# Quantum limit of contact resistance to a 2D channel: margin comments

**The result under comment.** A two-dimensional channel of width $W$ and electron density $n$ per area joins two identical contacts. At zero temperature, with perfect transmission, each contact has the width-normalised resistance

$$R_cW=\frac{h}{4e^2}\sqrt{\frac{\pi}{2g_vn}}. \tag{1}$$

Here $g_v$ is the number of equivalent valleys, the spin degeneracy is 2, and $e>0$ is the elementary charge. The comments below supply the premises and the steps between them and (1).

## Comment 1. Beside "a degenerate 2D channel with perfect contacts"

These words stand for five premises.

1. **Bands.** Let $\boldsymbol\kappa=(\kappa_x,\kappa_y)$ be the wavevector measured from the centre of a valley, with $x$ pointing from source to drain. In each valley the conduction band has energy $\varepsilon(\kappa)$, which depends on $\kappa=|\boldsymbol\kappa|$ and rises smoothly with it. The Fermi line is then a circle of radius $k_F$, and the occupied states fill the disc inside it. All other bands are full or empty and carry no net current.
2. **Channel.** It is uniform, and electrons cross it without scattering. Periodic boundary conditions hold across the width, and $W$ is taken to infinity at fixed current per width. The channel is long enough that evanescent waves connecting the two contacts are set to zero.
3. **Contacts.** The source and the drain are reservoirs with electrochemical potentials $\mu_S>\mu_D$. Every electron that reaches a contact from the channel is absorbed. Every channel state that leads away from a contact is filled as in that reservoir.
4. **Temperature.** At $T=0$ a reservoir fills states up to its electrochemical potential and none above it.
5. **Bias.** The voltage $V=(\mu_S-\mu_D)/e$ tends to zero, after the limit of large $W$. The current $I$ is counted as positive when electrons move from source to drain.

Electrons are treated as independent particles in these bands.

## Comment 2. Beside "each mode carries $e^2V/h$"

The gap here is the disappearance of the velocity. Fix the spin, the valley and the transverse wavevector $\kappa_y=q$. What remains is a one-dimensional band in $\kappa_x$, called a mode. Its velocity along the channel is

$$v_x=\frac1\hbar\frac{\partial\varepsilon}{\partial\kappa_x}.$$

Since $\varepsilon$ rises with $\kappa=\sqrt{\kappa_x^2+q^2}$, states with $\kappa_x>0$ move towards the drain, and states with $\kappa_x<0$ move towards the source. By premise 3 the former are filled up to $\mu_S$ and the latter up to $\mu_D$.

States have density $1/(2\pi)$ per length and per unit of $\kappa_x$. With $\Theta$ the unit step function, the electrons going forward carry

$$I_q^{+}=e\int_0^\infty\frac{d\kappa_x}{2\pi}\,v_x\,\Theta(\mu_S-\varepsilon)
=\frac eh\int_{\varepsilon(|q|)}^{\infty}dE\,\Theta(\mu_S-E).$$

The second form uses $v_x\,d\kappa_x=dE/\hbar$ at fixed $q$, together with $2\pi\hbar=h$. A fast mode has few states per energy and a slow mode has many. The product of velocity and density of states is the same for both.

The backward current has the same form with $\mu_D$ in place of $\mu_S$. Subtraction removes all states that are filled in both directions. If the bottom $\varepsilon(|q|)$ of the mode lies below $\mu_D$, then

$$I_q=\frac eh(\mu_S-\mu_D)=\frac{e^2}{h}V. \tag{2}$$

No mass and no band velocity has survived. A parabolic band and a conical band therefore give the same current per mode.

## Comment 3. Beside "the number of modes is $k_FW/\pi$"

Periodic boundary conditions across the width space the allowed values of $q$ by $2\pi/W$. At energy $E$, let $k(E)$ be the radius of the circle $\varepsilon(k)=E$. A mode has a forward state at this energy if $|q|<k(E)$. The allowed interval has length $2k(E)$, so that the count per spin and valley is

$$\frac{2k(E)}{2\pi/W}=\frac{k(E)W}{\pi}, \tag{3}$$

up to a difference of at most one mode. Divided by $W$, that difference vanishes as $W\to\infty$.

The valley centre may itself have a transverse wavevector. This shifts the grid of allowed $q$ relative to the centre and again changes the count by at most one. Two valleys whose intervals overlap on the transverse axis still supply separate modes, because their states are distinct.

Summing the mode currents over $q$, over two spins and over $g_v$ valleys gives

$$\frac IW=\frac{2g_ve}{\pi h}\int_{\mu_D}^{\mu_S}k(E)\,dE .$$

As $V\to0$ the continuous function $k(E)$ can be replaced by its value $k_F$ at the Fermi energy, and the integral becomes $k_FeV$. The conductance per width is

$$\frac GW=\frac{I}{VW}=\frac{2e^2}{h}\,\frac{g_vk_F}{\pi}. \tag{4}$$

## Comment 4. Beside "the diameter of the Fermi circle counts"

One may ask why the diameter $2k_F$ enters (3), when the forward-moving states at the Fermi energy occupy a semicircle of length $\pi k_F$. The answer follows from counting the current by angle.

Let $\theta$ be the angle between $\boldsymbol\kappa$ and the $x$ axis, and let $v=\hbar^{-1}d\varepsilon/d\kappa$ at $k_F$. The bias fills a shell of thickness $d\kappa=eV/(\hbar v)$ on the forward half of the circle. Per area, spin and valley, an angular element holds $k_F\,d\kappa\,d\theta/(2\pi)^2$ electrons, each with forward velocity $v\cos\theta$. Hence

$$\frac{I}{W}=2g_ve\,\frac{k_F}{(2\pi)^2}\,\frac{eV}{\hbar v}\,v\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta
=\frac{2g_ve^2k_F}{\pi h}V,$$

because the integral equals 2. This is (4) again. The mean of $\cos\theta$ over the semicircle is $2/\pi$, and it turns the length $\pi k_F$ into the diameter $2k_F$. Electrons that travel obliquely contribute less current per width, and the projection onto the transverse axis accounts for this.

## Comment 5. Beside "insert the density"

The occupied disc has area $\pi k_F^2$ in each valley. States have density $1/(2\pi)^2$ per area of the channel and per area of wavevector space, for each spin. Therefore

$$n=2g_v\frac{\pi k_F^2}{(2\pi)^2}=\frac{g_vk_F^2}{2\pi},
\qquad k_F=\sqrt{\frac{2\pi n}{g_v}}. \tag{5}$$

The degeneracy acts twice. In (4) it multiplies the number of modes. In (5) it spreads the same electrons over more discs and makes each disc smaller. Substitution gives

$$\frac GW=\frac{2e^2}{h}\,\frac{g_v}{\pi}\sqrt{\frac{2\pi n}{g_v}}
=\frac{2e^2}{h}\sqrt{\frac{2g_vn}{\pi}},$$

and the resistance between the two reservoirs, multiplied by the width, is

$$RW=\frac{W}{G}=\frac{h}{2e^2}\sqrt{\frac{\pi}{2g_vn}}. \tag{6}$$

At fixed density the resistance thus falls as $g_v^{-1/2}$. At fixed $k_F$ it would fall as $g_v^{-1}$, by (4).

## Comment 6. Beside "half of it belongs to each contact"

Equation (6) is a property of the whole path from reservoir to reservoir. To assign parts of it to places, a local electrochemical potential $\bar\mu$ is needed inside the channel, where the two directions of motion are filled to different levels.

Let $N(\mu)$ be the density of conduction electrons that an equilibrium filling up to $\mu$ would give, with the band edge held fixed. Reflection $\kappa_x\to-\kappa_x$ maps forward states onto backward states of equal energy. Each direction therefore holds half of the equilibrium density at its own level. Define $\bar\mu$ as the equilibrium level that gives the actual density:

$$N(\bar\mu)=\tfrac12N(\mu_S)+\tfrac12N(\mu_D).$$

Expand both sides about the midpoint $(\mu_S+\mu_D)/2$. On the right the terms linear in $\mu_S-\mu_D$ cancel. Since $dN/d\mu>0$ at the Fermi energy,

$$\bar\mu=\frac{\mu_S+\mu_D}{2}+O(V^2).$$

This level is the same everywhere in the uniform channel. To first order in $V$, the electrochemical potential drops by $eV/2$ between the source and the channel, and by $eV/2$ between the channel and the drain. With the contact resistance defined as this voltage drop divided by the current,

$$R_c=\frac{V/2}{I}=\frac R2 .$$

Half of (6) is (1).

## Comment 7. Beside "the contact resistance remains when the channel scatters"

Premise 2 excluded scattering in the channel. A simple model shows what happens to (1) when that premise is relaxed.

Let the channel have length $L$, from $x=0$ to $x=L$. Suppose that elastic scattering keeps all forward modes filled to a common level $\mu_+(x)$ and all backward modes to a common level $\mu_-(x)$. Suppose also that an electron is turned back with probability $dx/\lambda$ in a length $dx$, with the same $\lambda$ for both directions. The forward flow loses electrons in proportion to $\mu_+$ and gains them in proportion to $\mu_-$. The backward flow does the reverse while it travels towards smaller $x$. Thus

$$\frac{d\mu_+}{dx}=\frac{d\mu_-}{dx}=-\frac{\mu_+-\mu_-}{\lambda}.$$

The difference $\Delta=\mu_+-\mu_-$ is constant along $x$, as current conservation requires. Perfect contacts impose $\mu_+(0)=\mu_S$ and $\mu_-(L)=\mu_D$. Integration of the first equation gives $\mu_+(L)=\mu_S-\Delta L/\lambda$, and $\mu_+(L)=\mu_D+\Delta$, so that

$$\mu_S-\mu_D=\Delta\left(1+\frac L\lambda\right).$$

The current is $I=G\Delta/e$, with $G$ the ballistic conductance from (4). The total resistance becomes

$$\frac VI=\frac1G+\frac1G\frac L\lambda .$$

The first term does not depend on length and equals $2R_c$. The mean level $(\mu_++\mu_-)/2$ lies $\Delta/2$ below $\mu_S$ at the source end and $\Delta/2$ above $\mu_D$ at the drain end. In this model each contact keeps the resistance (1), and the scattering adds a separate term proportional to $L$.

## Comment 8. Beside "quantum limit"

The word "limit" claims that no pair of contacts brings the total resistance, multiplied by the width, below (6). This needs an argument, since a metal contact may have far more modes than the channel.

Let transport be elastic and phase-coherent, and keep premises 2, 4 and 5 for the channel. Replace the perfect contacts by arbitrary ones. The Landauer formula states

$$G=\frac{e^2}{h}\operatorname{Tr}(t^\dagger t),$$

where $t$ maps incoming amplitudes in the source lead to outgoing amplitudes in the drain lead, normalised to unit current. Two facts bound the trace.

- **Conservation of current.** With $r$ the reflection matrix, $t^\dagger t+r^\dagger r=1$. Both terms have non-negative eigenvalues, so each eigenvalue of $t^\dagger t$ lies between 0 and 1.
- **The channel as a bottleneck.** Every transmitted wave passes through the $M=2g_vk_FW/\pi$ forward modes of the channel. The matrix $t$ therefore factors through a space of dimension $M$, and its rank is at most $M$. At most $M$ eigenvalues of $t^\dagger t$ differ from zero.

It follows that $\operatorname{Tr}(t^\dagger t)\le M$ and

$$R\ge\frac{h}{Me^2}.$$

The right-hand side is (6) divided by $W$. For two identical contacts that share $R$ equally, (1) is the lower bound for each. For two different contacts it bounds the mean of their resistances, if the whole of $R$ is assigned to them.

## Comment 9. Beside "normalised to the width"

The factor $h/e^2$ is a resistance and $n^{-1/2}$ is a length. The product $R_cW$ is thus measured in Ω µm, and the resistance of one contact follows on division by the width. Differentiation of (1) gives

$$\frac{d\ln(R_cW)}{d\ln n}=-\frac12 .$$

A fourfold density doubles $k_F$, doubles the number of modes and halves the contact resistance.

Three parallel straight lines appear when $R_cW$ from (1) is plotted against $n$ on logarithmic axes, for $g_v=1$, 2 and 4 at $T=0$ with perfect contacts. Their common slope is the exponent $-1/2$. At any fixed density, the resistance for $g_v=4$ is half of that for $g_v=1$.

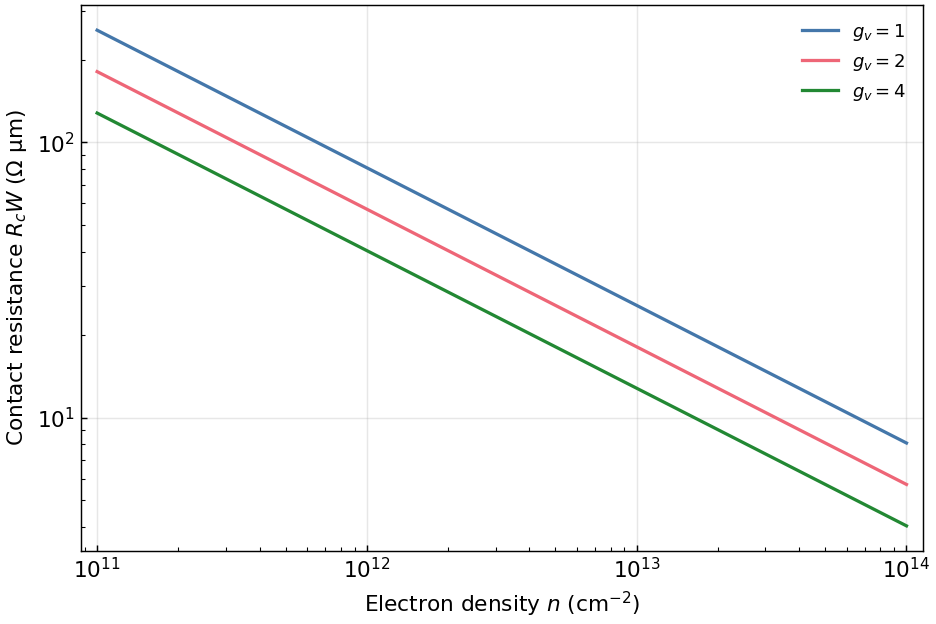

## Comment 10. Beside "for example, graphene"

Take graphene at an electron density of 5 × 10¹² cm$^{-2}$, modelled with circular Fermi lines and an assumed valley degeneracy $g_v=$ 2. The premises of Comment 1 apply, so the numbers describe this model at $T=0$ with perfect contacts.

| Step | Quantity | Value |
|---|---|---|
| Equation (5) | $k_F$ | 0.396 nm$^{-1}$ |
| Modes of all spins and valleys | $2g_vk_F/\pi$ | 505 µm$^{-1}$ |
| Equation (6), both contacts | $RW$ | 51.2 Ω µm |
| Equation (1), one contact | $R_cW$ | 25.6 Ω µm |

The quantum limit of this model is therefore 25.6 Ω µm per contact.